THICKNESS-INDEPENDENT STRESS IN AN UNTRIMMED SILICON KNIFE EDGE

PROBLEM

A silicon wafer is bonded face down to a flat carrier and ground from its back. Near the rim, the bonded face turns into a straight bevel that rises outwards from the bond plane. The silicon above the bevel has no support.

Data

Bevel angle, measured from the bond plane: β = 11°
Bevel height: H = 120 µm
Uniform grinding pressure, normal to the ground face: p = 0.5 MPa
Silicon thickness at four stages of grinding: t = 240, 100, 50 and 20 µm
Width of a trial edge trim: d = 400 µm
Elastic constants of silicon: C11 = 165.64 GPa, C12 = 63.94 GPa (compiled values, Oses 2018)

Model

1. The rim is treated as a straight edge, and forces and moments are taken per unit length of edge.
2. Above the bevel, the outer wall of the wafer is vertical.
3. The silicon is clamped at the bevel root, where the bevel meets the bonded face. The carrier surface lies in the bond plane.
4. The pressure p acts on the whole ground face. Weight and tangential grinding forces are set to zero.
5. The overhang bends as a slender beam: the bending stress varies linearly through the thickness, and shear deformation is set to zero.
6. The cube axes of the crystal lie along the overhang, along the edge and along the wafer normal. The strain along the edge is zero.

Tensile stress is positive. The coordinate x runs inwards from the outer end of the overhang.

Tasks

(a) Derive the bending stress in the knife edge that forms when t ≤ H, and evaluate it for the three smaller thicknesses.
(b) Find the root stress at t = 240 µm and describe how it changes as grinding proceeds.
(c) Compare the result of (a) with the plane elastic field of an isotropic wedge.
(d) Find the tip deflection of the knife edge and show that the wedge does not touch the carrier.
(e) Find the root stress after the trial trim, and the trim width that prevents a knife edge at every thickness.

SOLUTION

(a) Stress in the knife edge

When t ≤ H, the ground plane cuts the bevel and the silicon ends in a sharp wedge. Its length is

L = t / tan β.

At distance x from the tip, the local thickness is

y(x) = x tan β.

The pressure on a strip ds at position s acts with lever arm x − s about the section at x. The bending moment per unit length of edge is therefore

M(x) = ∫₀ˣ p (x − s) ds = p x² / 2.

A section of unit width and thickness y has second moment of area y³/12. The stress at its surface, a distance y/2 from mid-thickness, is

σ = M (y/2) / (y³/12) = 6M / y².

The pressure pushes the wedge towards the carrier, so the ground face is in tension and the bevel face is in compression. Inserting M and y gives the tension at the ground face:

σ = 6 (p x²/2) / (x² tan² β) = 3p / tan² β.

The coordinate x cancels, so the stress is uniform along the wedge. The thickness t does not appear either: the moment and the square of the section thickness both scale as x².

Units: M is in N·m per m, which is N. Dividing by y² in m² gives N/m² = Pa.

With tan β = 0.1944,

σ = 3 × 0.5 MPa / (0.1944)² = 39.7 MPa.

The root values, computed separately for each thickness from M = pL²/2 and σ = 6M/t², are:

t = 100 µm: L = 514 µm, M = 0.0662 N, σ = 39.7 MPa
t = 50 µm: L = 257 µm, M = 0.0165 N, σ = 39.7 MPa
t = 20 µm: L = 103 µm, M = 0.00265 N, σ = 39.7 MPa

Thinning shortens the wedge and lowers the moment, but leaves the stress unchanged.

(b) Stress before the knife edge forms

When t > H, the overhang has the full bevel width

W = H / tan β = 617 µm,

and ends in a vertical wall of height t − H. The local thickness is now

y(x) = t − H + x tan β.

The moment is still p x²/2, so

σ(x) = 3p [x / y(x)]².

The derivative of x/y is (t − H)/y², which is positive. The stress therefore rises inwards and is largest at the root, where x = W and y = t:

σ_root = 3p W² / t² = (H/t)² × 3p / tan² β.

At t = 240 µm,

σ_root = (120 µm / 240 µm)² × 39.7 MPa = 9.92 MPa.

As t falls towards H, the root stress rises as 1/t². At t = H it reaches 3p/tan² β, and it keeps that value during all further thinning.

(c) Comparison with the plane elastic field

For this part the wedge is taken as isotropic and linearly elastic, and the root is taken to supply the tractions of the field found below. Let r be the distance from the tip and θ the angle from the ground face into the silicon, so that the bevel face is θ = β. In the formulas β is in radians.

Neither the pressure nor the wedge shape contains a length, which suggests an Airy function of the form φ = r² f(θ). With the convention

σ_r = (1/r) ∂φ/∂r + (1/r²) ∂²φ/∂θ²,
σ_θ = ∂²φ/∂r²,
τ_rθ = −∂/∂r [(1/r) ∂φ/∂θ],

the stresses are

σ_r = 2f + f″, σ_θ = 2f, τ_rθ = −f′.

They depend on θ and not on r. The boundary conditions are:

ground face, θ = 0: 2f = −p and f′ = 0
bevel face, θ = β: f = 0 and f′ = 0

The function

f = A + Bθ + C cos 2θ + D sin 2θ

gives ∇²φ = 4(A + Bθ), whose Laplacian is zero, so φ is biharmonic. The two conditions at θ = 0 give

A = −p/2 − C and B = −2D.

The condition f′(β) = 0 then gives D = −C cot β. Finally, f(β) = 0 gives

C = −p tan β / [4 (tan β − β)].

At the ground face f″(0) = −4C, so the tension there is

σ_r(0) = −p − 4C = p β / (tan β − β).

For β = 11° = 0.1920 rad this is 40.1 MPa. It exceeds the beam value of 39.7 MPa by 1.0 %. The elastic field is also independent of x and t, so the independence from thickness does not rest on the beam approximation.

(d) Tip deflection and clearance

The stiffness in bending follows from Hooke's law for the cubic crystal. With zero strain along the edge and zero stress along the wafer normal,

0 = C12 ε_x + C11 ε_z,
σ_x = C11 ε_x + C12 ε_z.

Eliminating ε_z gives σ_x = E′ ε_x with

E′ = C11 − C12² / C11 = 141 GPa.

Let u(x) be the deflection towards the carrier. The beam equation is

u″ = M / (E′ y³/12) = κ / x, where κ = 6p / (E′ tan³ β).

Clamping at the root requires u(L) = 0 and u′(L) = 0. Two integrations give

u′ = κ ln(x/L),
u = κ [L − x + x ln(x/L)].

At the tip, x ln(x/L) tends to zero, so

u_tip = κ L = 6p t / (E′ tan⁴ β).

The constant κ is a pure number, equal to 0.00290. The tip deflections are:

t = 100 µm: u_tip = 1.49 µm
t = 50 µm: u_tip = 0.745 µm
t = 20 µm: u_tip = 0.298 µm

The deflection is proportional to t, whereas the stress is independent of it.

The gap between the undeflected bevel face and the carrier is (L − x) tan β. Since ln(x/L) ≤ 0 within the wedge,

u ≤ κ (L − x).

Here κ = 0.00290 is smaller than tan β = 0.194, so u is smaller than the gap at every point outside the root. The wedge does not touch the carrier, which confirms that it remains unsupported.

(e) Effect of edge trimming

The trim removes an outer ring of width d through the full thickness of the wafer and leaves a vertical wall. The remaining overhang has width

a = W − d = 617 µm − 400 µm = 217 µm.

The bevel height left at the new wall is

H_d = a tan β = 42.2 µm.

This is the situation of part (b), with W replaced by a and H by H_d. Hence

for t ≥ H_d: σ_root = 3p a² / t²,
for t < H_d: σ_root = 3p / tan² β.

The results are:

t = 100 µm: σ_root = 7.09 MPa
t = 50 µm: σ_root = 28.3 MPa
t = 20 µm: σ_root = 39.7 MPa

The first two thicknesses lie above H_d and the third lies below it. At t = 20 µm the knife edge has formed again, with the same stress as in the untrimmed wafer.

Both the untrimmed and the trimmed wafer reach the same stress plateau as t falls, but the trim delays its onset from t = H to t = H_d. The curves show the root stress against silicon thickness for β = 11°, H = 120 µm and p = 0.5 MPa, without a trim and with the trial trim of d = 400 µm.

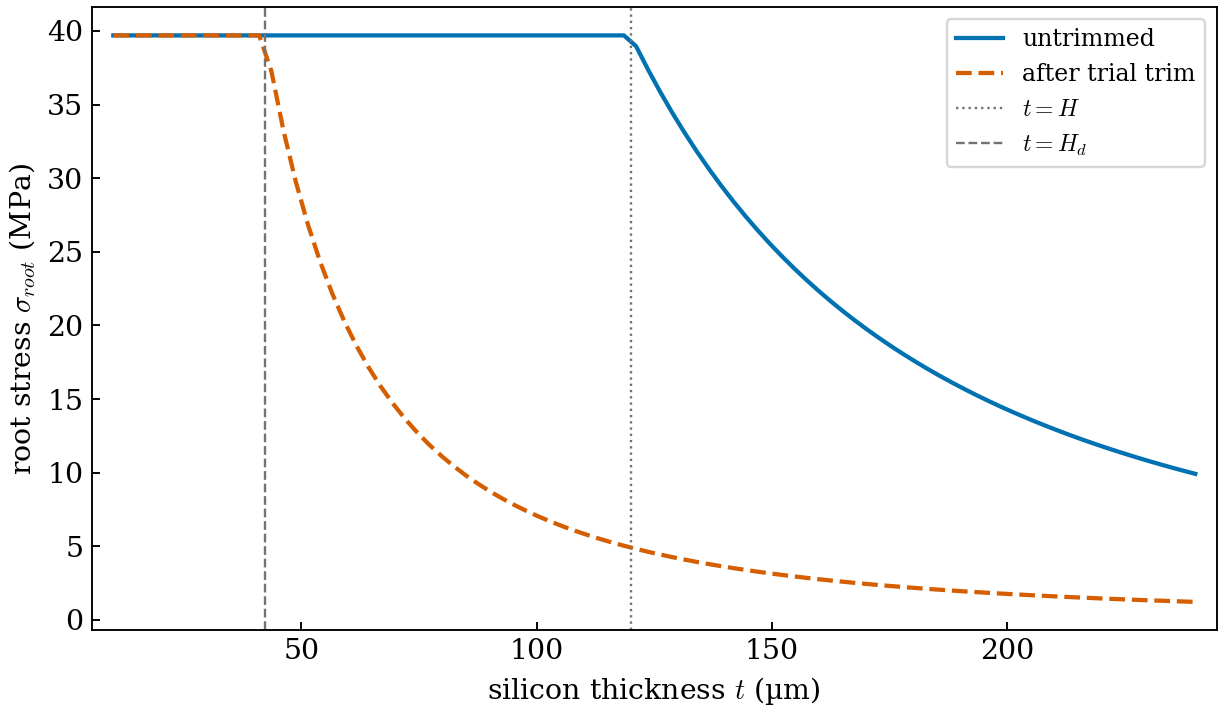

Any trim with d < W leaves H_d > 0, and thinning below H_d restores the full stress. To prevent a knife edge at every thickness, the trim must remove the whole bevel:

d ≥ W = H / tan β = 617 µm.

The overhang is then zero, and so is its bending moment.

ANSWERS

(a) σ = 3p/tan² β = 39.7 MPa at all three thicknesses.
(b) σ_root = 9.92 MPa at t = 240 µm, rising as 1/t² until t = H and constant afterwards.
(c) The isotropic elastic wedge gives 40.1 MPa, also independent of thickness.
(d) u_tip = 1.49, 0.745 and 0.298 µm for t = 100, 50 and 20 µm; the wedge stays clear of the carrier.
(e) After the trial trim, σ_root = 7.09, 28.3 and 39.7 MPa for the same thicknesses. The required trim width is at least 617 µm.